# Emissivity error of a single-wavelength pyrometer

## Setup and conventions

A molybdenum substrate holder in a growth chamber has the true temperature $T$ = 900 K. A pyrometer outside the chamber views it through a window at the vacuum wavelength $\lambda$ = 1600 nm.

**Symbols**

- $\varepsilon$: spectral emissivity of the holder at $\lambda$ in the viewing direction. Assumed value 0.2, with an assumed standard uncertainty $\delta\varepsilon$ = 0.01.
- $\tau$: window transmission at $\lambda$, the ratio of the holder's radiance behind the window to that in front of it. Assumed value 0.9.
- $c_2 = hc/k_B$ = 0.014388 m K: second radiation constant.
- $T_r$: radiance temperature of the arriving light, i.e. the temperature of a blackbody that gives the same signal with no window in the path. The instrument is calibrated to display $T_r$.

**Premises**

- The detected band is narrow enough to be described by one wavelength.
- The detector receives light emitted by the holder and transmitted by the window. Emission from the window, stray light and multiple reflections are excluded.
- $\varepsilon$ and $\tau$ are constant over the temperature intervals considered.
- Wien limit, $e^{c_2/(\lambda T)}\gg 1$. The blackbody spectral radiance is then

$$L_b(\lambda,T)=\frac{2hc^2}{\lambda^5}\,e^{-c_2/(\lambda T)} .$$

At the stated $T$ and $\lambda$, $e^{-c_2/(\lambda T)}$ is 4.6 × 10⁻⁵.

The readings below are calculated for this model holder. The first is $T_r$ = 768.2 K. Each analysis can therefore be checked against the true temperature. Since $\varepsilon$ and $\tau$ are assumed, the numerical results belong to the model.

## Wrong attempt

**This derivation is wrong.** Its temperature carries the label $T_w$.

1. The holder emits the fraction $\varepsilon$ of the blackbody radiance. Set the detected radiance equal to this:

$$L_b(\lambda,T_r)=\varepsilon\,L_b(\lambda,T_w).$$

2. Cancel the common prefactor and take logarithms:

$$-\frac{c_2}{\lambda T_r}=\ln\varepsilon-\frac{c_2}{\lambda T_w}.$$

3. Rearrange:

$$\frac1{T_w}-\frac1{T_r}=\frac{\lambda}{c_2}\ln\varepsilon .$$

4. Differentiate at fixed $T_r$ to get the uncertainty:

$$\delta T_w=\frac{\lambda T_w^2}{c_2}\,\frac{\delta\varepsilon}{\varepsilon}.$$

5. Insert the reading. **Wrong answer:** the holder is at 890.6 K, with a standard uncertainty of 4.4 K.

## Symptom

Put a second pane, identical to the window, into the path outside the chamber. Keep the holder at the same temperature.

- The reading falls from 768.2 K to 761.3 K.
- The wrong formula turns the new reading into a holder temperature of 881.4 K.
- One unchanged holder has been given two temperatures.

A different emissivity cannot repair this. Label the readings with one and two panes 1 and 2, and subtract the two versions of step 3:

$$\frac1{T_{w,2}}-\frac1{T_{w,1}}=\frac1{T_{r,2}}-\frac1{T_{r,1}} .$$

The term $\ln\varepsilon$ has cancelled. The readings differ, so the two inferred temperatures differ for every common value of $\varepsilon$. What is missing belongs to the path, not to the surface.

## Faulty line

The fault is in step 1:

$$L_b(\lambda,T_r)=\varepsilon\,L_b(\lambda,T_w).$$

The left side is the radiance behind the window. The right side is the radiance in front of it. For this model they are equal if and only if $\tau=1$. Steps 2 to 4 are correct algebra applied to a wrong balance.

## Mended derivation

**Radiance balance.** The holder emits $\varepsilon L_b(\lambda,T)$, and the window passes the fraction $\tau$:

$$L_b(\lambda,T_r)=\tau\,\varepsilon\,L_b(\lambda,T).$$

**Temperature.** Insert the Wien form and cancel the prefactor:

$$e^{-c_2/(\lambda T_r)}=\varepsilon\tau\,e^{-c_2/(\lambda T)} .$$

Take logarithms and multiply by $\lambda/c_2$:

$$\boxed{\;\frac1T-\frac1{T_r}=\frac{\lambda}{c_2}\ln(\varepsilon\tau)\;}$$

Sign check: for $\varepsilon\tau<1$ the logarithm is negative, so $1/T<1/T_r$ and $T>T_r$. The holder is hotter than the display says.

The window acts as a factor on the emissivity. An instrument that applies the windowless formula gives the right temperature when its emissivity setting is the product $\varepsilon\tau$, here 0.18.

**Uncertainty.** The reading $T_r$ is fixed, while $\varepsilon$ and $\tau$ may be in error. Differentiate the boxed equation:

$$-\frac{dT}{T^2}=\frac{\lambda}{c_2}\left(\frac{d\varepsilon}{\varepsilon}+\frac{d\tau}{\tau}\right).$$

Hence

$$dT=-\frac{\lambda T^2}{c_2}\left(\frac{d\varepsilon}{\varepsilon}+\frac{d\tau}{\tau}\right).$$

Too high an emissivity setting gives too low a temperature. For a known transmission, $d\tau=0$, and the magnitude of the emissivity error is

$$\boxed{\;\delta T_\varepsilon=\frac{\lambda T^2}{c_2}\,\frac{\delta\varepsilon}{\varepsilon}\;}$$

A known $\tau$ drops out of this expression at given true temperature. It does not drop out of the temperature itself.

For uncorrelated standard uncertainties $\delta\varepsilon$ and $\delta\tau$, the linearised result gives

$$\delta T=\frac{\lambda T^2}{c_2}\sqrt{\left(\frac{\delta\varepsilon}{\varepsilon}\right)^2+\left(\frac{\delta\tau}{\tau}\right)^2}.$$

**Transmission from the second pane.** With two identical panes, $\tau$ is replaced by $\tau^2$. Subtract the balances for one and two panes:

$$\ln\tau=-\frac{c_2}{\lambda}\left(\frac1{T_{r,2}}-\frac1{T_{r,1}}\right).$$

The two readings that exposed the fault thus also supply the missing factor. Applied to the unrounded model readings, this returns $\tau$ = 0.90.

## Size of the error in the setting

Subtract the mended temperature equation from the wrong one at the same $T_r$:

$$\frac1{T_w}-\frac1T=\frac{\lambda}{c_2}\ln\frac1\tau\equiv a .$$

Solve for the error:

$$T_w=\frac{T}{1+aT},\qquad T-T_w=\frac{aT^2}{1+aT}.$$

The emissivity has cancelled: at given $T$, the error from ignoring the window does not depend on $\varepsilon$.

| Quantity | Value / K |
|---|---:|
| True holder temperature $T$ | 900 |
| Reading $T_r$ | 768.2 |
| Wrong temperature $T_w$ | 890.6 |
| Error $T-T_w$ | 9.39 |
| Uncertainty quoted in the wrong attempt | 4.41 |
| Correct emissivity uncertainty $\delta T_\varepsilon$ | 4.50 |

The wrong answer is too low by 9.4 K. This is 2.1 times its quoted standard uncertainty.

The plot below shows the error $T-T_w$ and the quoted uncertainty $\delta T_w$ against the window transmission, with $T$ = 900 K, $\lambda$ = 1600 nm, $\varepsilon$ = 0.2 and $\delta\varepsilon$ = 0.01 held fixed. The error vanishes at $\tau=1$ and grows as the transmission falls, while the quoted uncertainty hardly changes. The two are equal at $\tau$ = 0.95; below this transmission, the neglected window outweighs the quoted uncertainty.

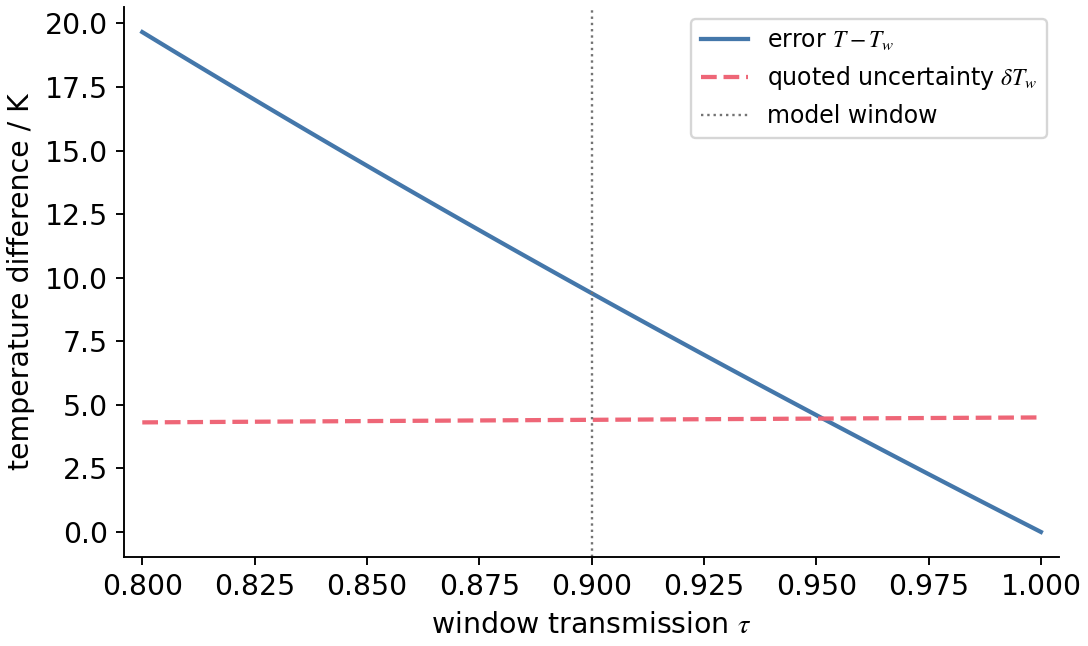

The quoted uncertainty is itself too small by the factor $(T_w/T)^2$ = 0.979, because step 4 was evaluated at the wrong temperature. It also lacks a term for the window. With an assumed $\delta\tau$ = 0.02, the combined standard uncertainty is 4.93 K.

**Finite emissivity change.** The boxed uncertainty is linear in $\delta\varepsilon$. Without linearisation, at fixed $T_r$ and $\tau$, using $\varepsilon\pm\delta\varepsilon$ in place of $\varepsilon$ gives

$$T_\pm=\left[\frac1T+\frac{\lambda}{c_2}\ln\left(1\pm\frac{\delta\varepsilon}{\varepsilon}\right)\right]^{-1}.$$

The lower emissivity raises the inferred temperature by 4.64 K. The higher one lowers it by 4.37 K. The linear value lies between these two magnitudes.

## Effect of wavelength

At fixed $T$ and fixed $\delta\varepsilon/\varepsilon$, $\delta T_\varepsilon$ is proportional to $\lambda$. The window error also falls at shorter wavelength for fixed $\tau$, since $a\propto\lambda$ and $aT^2/(1+aT)$ increases with $a$.

For comparison, assume the same $\varepsilon$, $\delta\varepsilon$ and $\tau$ at a second wavelength:

| $\lambda$ / nm | $\delta T_\varepsilon$ / K | $T-T_w$ / K |
|---:|---:|---:|
| 1600 | 4.50 | 9.39 |
| 800 | 2.25 | 4.72 |

Halving the wavelength halves $\delta T_\varepsilon$. The condition on $\delta\varepsilon/\varepsilon$ matters: a larger relative emissivity uncertainty at the shorter wavelength can cancel the gain.

## Check of the Wien limit

Planck's law replaces $e^{-c_2/(\lambda T)}$ by $1/(e^{c_2/(\lambda T)}-1)$. The mended balance becomes

$$\frac1{e^{c_2/(\lambda T_r)}-1}=\frac{\varepsilon\tau}{e^{c_2/(\lambda T_P)}-1},$$

where $T_P$ is the temperature inferred with Planck's law. Solve for it:

$$T_P=\frac{c_2/\lambda}{\ln\left[1+\varepsilon\tau\left(e^{c_2/(\lambda T_r)}-1\right)\right]} .$$

For the same $T_r$, $T_P$ lies below the Wien result by 0.0034 K. This is less than a thousandth of the window error, so the Wien limit does not cause the discrepancy.

## Exercise: a window that becomes coated

A controller keeps $T_r$ constant. During growth, a deposit lowers the window transmission from 0.9 to an assumed $\tau'$ = 0.8. The emissivity stays constant. Find the new holder temperature $T'$.

**Solution.** Write the boxed temperature equation before and after coating, and subtract at equal $T_r$ and $\varepsilon$:

$$\frac1{T'}=\frac1T+\frac{\lambda}{c_2}\ln\frac{\tau'}{\tau}.$$

Since $\tau'<\tau$, the logarithm is negative and $T'>T$. The controller heats the holder to 910.7 K, a rise of 10.7 K, while the display stays unchanged.

For a small drift, the linearised relation at constant $T_r$ gives

$$\left|\frac{d\tau}{\tau}\right|=\frac{c_2}{\lambda T^2}\,|dT| .$$

A temperature drift of 1 K thus corresponds to a relative transmission change of 1.1 %.